Minimum shunt conductance for unconditional stability: margin comments

The result. A linear two-port has g11 = Re y11 > 0, g22 = Re y22 > 0 and P = y12 y21 ≠ 0. Its stability factor is K = (2 g11 g22 − Re P)/|P|. If K < 1, the shunt conductance that brings it to K = 1 at the input is

G = (|P| + Re P)/(2 g22) − g11 = |P| (1 − K)/(2 g22).

[1] On "unconditional stability"
Currents flow into the ports, and the time factor is exp(jωt). Unconditional stability at one frequency means that each port shows a positive conductance for every passive termination of the other.

Put a shunt conductance s across the input and write g = g11 + s. With a load Y_L = G_L + jB_L, let u = g22 + G_L and v = Im y22 + B_L. Since V2 = −y21 V1/(u + jv), the input admittance is

Y_in = y11 + s − P/(u + jv).

Multiply its real part by u² + v² and call the product D:

D = g (u² + v²) − u Re P − v Im P.

[2] On "minimum"
Completing the squares gives

D = g [v − Im P/(2g)]² + g [u − (|P| + Re P)/(2g)] [u + (|P| − Re P)/(2g)].

The last bracket is positive. A passive load has u ≥ g22, so D > 0 for all such loads exactly when 2 g g22 > |P| + Re P, which is K > 1 for the loaded two-port. Exchanging the ports leaves this condition unchanged, so it also covers the output.

Hence s > G is required. The value s = G is the threshold: there, one lossless load makes the input conductance zero.

[3] On the gate resistor
Take a model GaAs pHEMT at 2 GHz with y12 = −jωC and y21 = gm − jωC. The assumed parameters are g11 = 0.5 mS, g22 = 3 mS, gm = 80 mS and gate-drain capacitance C = 0.04 pF.

The model has K = 0.0809 and G = 6.16 mS. The gate shunt resistor must therefore be smaller than 1/G = 162 Ω.

[4] WRONG ATTEMPT: the gain at the threshold
The maximum stable gain of the bare transistor is M = |y21/y12| = 159, or 22.0 dB. The resistor lies in parallel with g11, so the transistor receives the fraction g11/(g11 + G) of the input power. The maximum stable gain therefore falls to

M g11/(g11 + G) = 11.9, or 10.8 dB. (wrong)

[5] The symptom
Power gain is load power divided by the power entering the input, resistor included:

G_p = |V2|² G_L/(|V1|² Re Y_in) = |y21|² G_L/D.

Set s = G and choose a load with G_L = 1 mS and v = −3 mS. This gives G_p = 137, or 21.4 dB. A passive load thus yields more than the supposed ceiling at K = 1.

[6] The faulty line
The fault is "The maximum stable gain therefore falls". Maximum stable gain is the quotient |y21/y12|, and the resistor adds s to y11 alone. Neither y21 nor y12 changes.

The power split offered as the reason fails too, because g11 is not the transistor's input conductance under load. For the load in [5], Re Y_in is 1.88 mS with the resistor and −4.29 mS without it. The resistor absorbs 3.29 times the net input power, and the transistor's input port supplies the excess through feedback.

[7] The mended derivation
Set s = G and g₀ = g11 + G, so that (|P| + Re P)/(2g₀) = g22. For each G_L > 0, the gain is largest where D is smallest, at v = Im P/(2g₀). The two remaining brackets in [2] become

u − g22 = G_L,
u + (|P| − Re P)/(2g₀) = G_L + |P|/g₀.

The second line uses g22 − Re P/(2g₀) = |P|/(2g₀). Therefore

D = G_L (g₀ G_L + |P|),
G_p = |y21|²/(|P| + g₀ G_L) = |y21/y12| / (1 + g₀ G_L/|P|).

As G_L → 0 from above, G_p rises towards |y21/y12|. This is the least upper bound of the gain at K = 1, and no load with G_L > 0 attains it. The bound equals the maximum stable gain M of the bare transistor.

Power gain G_p, in decibels, is plotted against the load conductance G_L for the model pHEMT at 2 GHz, with s = G = 6.16 mS and v = Im P/(2g₀) = −3.02 mS. As G_L decreases, the curve rises towards M. It stays above the wrong ceiling of [4] for every G_L below 74.4 mS.

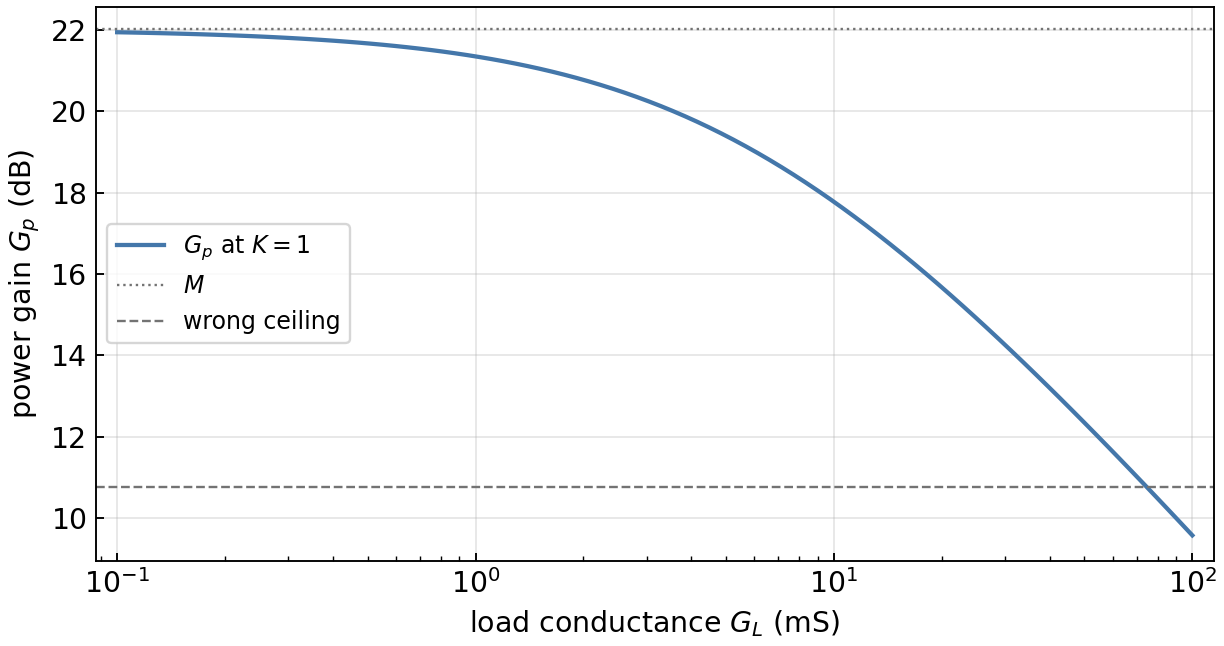

[8] The size of the error
For the model pHEMT the correct value is 22.0 dB, before and after the resistor is added. The wrong attempt gives 10.8 dB. It is too low by the factor 1 + G/g11 = 13.3, or 11.2 dB.